## Isothermal solidification of a transient liquid by diffusion into the parent metal

A solute-bearing liquid layer lies between two solids of the parent metal at a fixed temperature. It freezes as solute leaves it by diffusion into the solids. This appendix derives the time at which the last liquid disappears.

### Premises and conventions

1. The problem is one-dimensional and symmetric about the midplane of the liquid. At $t=0$ the liquid has width $w$ and uniform solute concentration $C_L$, the liquidus value. The clock therefore starts after the initial melting and dissolution.
2. The solids are semi-infinite and solute-free at $t=0$.
3. The liquid and the solid solution of the parent metal are the only phases. Their interface is in local equilibrium: the concentration is $C_S$ (solidus) on its solid side and $C_L$ on its liquid side, with $0<C_S<C_L$.
4. Concentrations are amounts per volume. The total number density of atoms is the same everywhere, so freezing causes no volume change and no flow.
5. Solute diffuses in the solid with a constant interdiffusion coefficient $D$. Transport along grain boundaries is left out of the model.

By symmetry, one half of the joint is enough. Let $x=0$ be the initial interface, with the original solid at $x>0$ and the midplane at $x=-w/2$. At time $t$ the interface is at $x=-s(t)$, with $s(0)=0$, and solid fills $x>-s(t)$. Freezing is complete when $s=w/2$.

### The liquid

The constant field $C=C_L$ satisfies the diffusion equation in the liquid, the equilibrium condition at the interface and the condition of zero flux at the midplane. It also matches the initial state. The liquid thus stays at $C_L$ and carries no solute flux, and the two fronts do not influence each other before they meet.

### The concentration field in the solid

In the solid,

$$\frac{\partial C}{\partial t}=D\,\frac{\partial}{\partial x}\frac{\partial C}{\partial x},\qquad C(-s,t)=C_S,\qquad C(\infty,t)=0,\qquad C(x>0,0)=0 .$$

These conditions contain no fixed length. A solution is therefore sought in the form

$$C=C_S f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}},\qquad s=2\sqrt{Dt}\,K,$$

with a constant $K$ still to be found. The derivatives are

$$\frac{\partial C}{\partial t}=-\frac{\eta}{2t}\,C_S f'(\eta),\qquad D\,\frac{\partial}{\partial x}\frac{\partial C}{\partial x}=\frac{1}{4t}\,C_S f''(\eta),$$

so the diffusion equation becomes $f''=-2\eta f'$. One integration gives $f'\propto e^{-\eta^2}$. A second integration, with $f(\infty)=0$, gives $f\propto\operatorname{erfc}\eta$. The interface lies at $\eta=-K$, where $f=1$. Since $\operatorname{erfc}(-K)=1+\operatorname{erf}K$,

$$C(x,t)=C_S\,\frac{\operatorname{erfc}\!\left(x/2\sqrt{Dt}\right)}{1+\operatorname{erf}K}.$$

For fixed $x>0$, $\eta\to\infty$ as $t\to0$, so $C\to0$ and the initial condition is met.

### Solute balance at the interface

In a time $dt$ the interface advances by $ds$ into the liquid. Per unit area, a strip of width $ds$ changes its concentration from $C_L$ to $C_S$ and releases the solute $(C_L-C_S)\,ds$. The liquid carries no flux, so the solid must take up this amount:

$$(C_L-C_S)\frac{ds}{dt}=-D\left.\frac{\partial C}{\partial x}\right|_{x=-s}.$$

The derivative of $\operatorname{erfc}\eta$ is $-(2/\sqrt\pi)\,e^{-\eta^2}$, and $\partial\eta/\partial x=1/(2\sqrt{Dt})$. The right-hand side is therefore

$$-D\left.\frac{\partial C}{\partial x}\right|_{x=-s}=\frac{C_S\,e^{-K^2}}{1+\operatorname{erf}K}\sqrt{\frac{D}{\pi t}} .$$

On the left, $ds/dt=K\sqrt{D/t}$. The factor $\sqrt{D/t}$ cancels, which confirms that a constant $K$ is consistent with the balance at every time. What remains is

$$\boxed{\;\sqrt\pi\,K e^{K^2}\left(1+\operatorname{erf}K\right)=r,\qquad r=\frac{C_S}{C_L-C_S}\;}$$

### One root

Call the left-hand side $g(K)$. Its derivative is

$$g'(K)=\sqrt\pi\,e^{K^2}(1+\operatorname{erf}K)+K\left[2+2\sqrt\pi\,Ke^{K^2}(1+\operatorname{erf}K)\right].$$

For $K\ge0$ this is positive. Since $g(0)=0$ and $g\to\infty$ as $K\to\infty$, there is one positive root for each $r>0$. For $K<0$ the factor $1+\operatorname{erf}K$ is positive, so $g<0$ and there is no root. The interface therefore moves into the liquid, as freezing requires.

### Solidification time

The two fronts meet when $s(t_f)=w/2$, that is, when $2\sqrt{Dt_f}\,K=w/2$. Squaring and solving for the time gives

$$\boxed{\;t_f=\frac{w^2}{16K^2D}\;}$$

The liquid width at an earlier time is the initial width less the advance of both fronts:

$$w_{\rm liq}(t)=w-4\sqrt{Dt}\,K=w\left(1-\sqrt{t/t_f}\right).$$

Half of the layer is frozen after one quarter of $t_f$; the other half takes the remaining three quarters.

A lower bound follows without solving for $K$. For $K>0$ the factor $e^{K^2}(1+\operatorname{erf}K)$ exceeds 1, so $K<r/\sqrt\pi$ and

$$t_f>\frac{\pi w^2}{16\,r^2D}.$$

### Check by the total solute content

Integration by parts gives, for any real $a$,

$$\int_a^\infty\operatorname{erfc}u\,du=\frac{e^{-a^2}}{\sqrt\pi}-a\operatorname{erfc}a .$$

With $a=-K$, the solute in one solid per unit area is

$$\int_{-s}^{\infty}C\,dx=2\sqrt{Dt}\,C_S\left[\frac{e^{-K^2}}{\sqrt\pi\,(1+\operatorname{erf}K)}+K\right].$$

The equation for $K$ turns the first term, multiplied by $C_S$, into $K(C_L-C_S)$. The sum is then $2\sqrt{Dt}\,KC_L=C_Ls$. This is the solute that the frozen part of the liquid held at the start, so solute is conserved overall. At $t_f$ the solid contains $C_Lw/2$ on each side.

### Numerical illustration: Sn-bearing liquid between Cu solids

Consider a model joint with Cu as parent metal and Sn as solute, held at a temperature above the stability range of the intermetallic phases, so that premise 3 applies. The temperature enters through $C_S$, $C_L$ and $D$. With the common number density of premise 4, the ratio $r$ can be formed from Sn atomic fractions $X_S$ and $X_L$.

| Quantity | Value | Status |
|---|---|---|
| Initial liquid width $w$ | 10 µm | given |
| Solidus fraction $X_S$ | 0.06 | assumed |
| Liquidus fraction $X_L$ | 0.13 | assumed |
| Interdiffusion coefficient $D$ | 5 × 10⁻¹⁴ square metres per second | assumed |

The concentration ratio is

$$r=\frac{X_S}{X_L-X_S},$$

which equals 0.857. The root of the equation for $K$ is $K=$ 0.322, and the solidification time is

$$t_f=\frac{w^2}{16K^2D},$$

which equals 1200 s. The lower bound $\pi w^2/(16r^2D)$ is 535 s.

The solidification time $t_f$ is plotted on a logarithmic scale against the solidus fraction $X_S$, together with its lower bound, for fixed $w=$ 10 µm, $X_L=$ 0.13 and $D=$ 5 × 10⁻¹⁴ square metres per second. Both curves fall as $X_S$ rises. The bound is close to $t_f$ at small $X_S$ but drops far below it as $X_S$ approaches $X_L$.

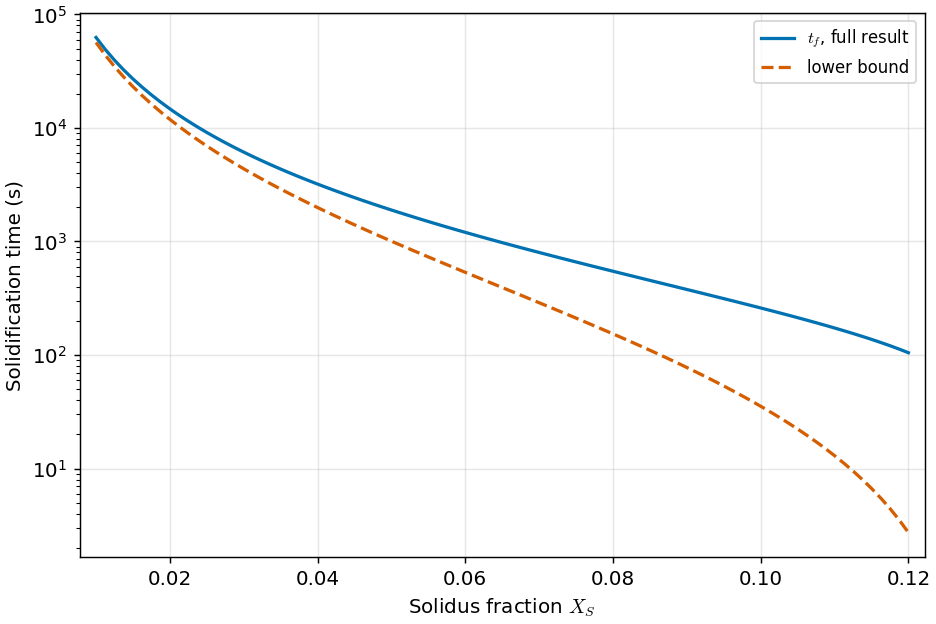

The premise of thick solids can be examined with the same solution. At $t_f$ the diffusion length $2\sqrt{Dt_f}=s(t_f)/K$ is 15.5 µm. For a depth $d$ below the initial interface, let $\eta_d=(2/w)\,Kd$. The integral above, taken from $\eta_d$ and divided by the total content $C_Lw/2$, gives the fraction of solute lying deeper than $d$:

$$\varphi=\frac{C_S}{C_L\,K(1+\operatorname{erf}K)}\left[\frac{e^{-\eta_d^2}}{\sqrt\pi}-\eta_d\operatorname{erfc}\eta_d\right].$$

For $d=$ 50 µm, $\varphi$ is 7.7 × 10⁻⁷. For this model joint, with its assumed phase boundaries and diffusivity, the liquid is consumed after 1200 s.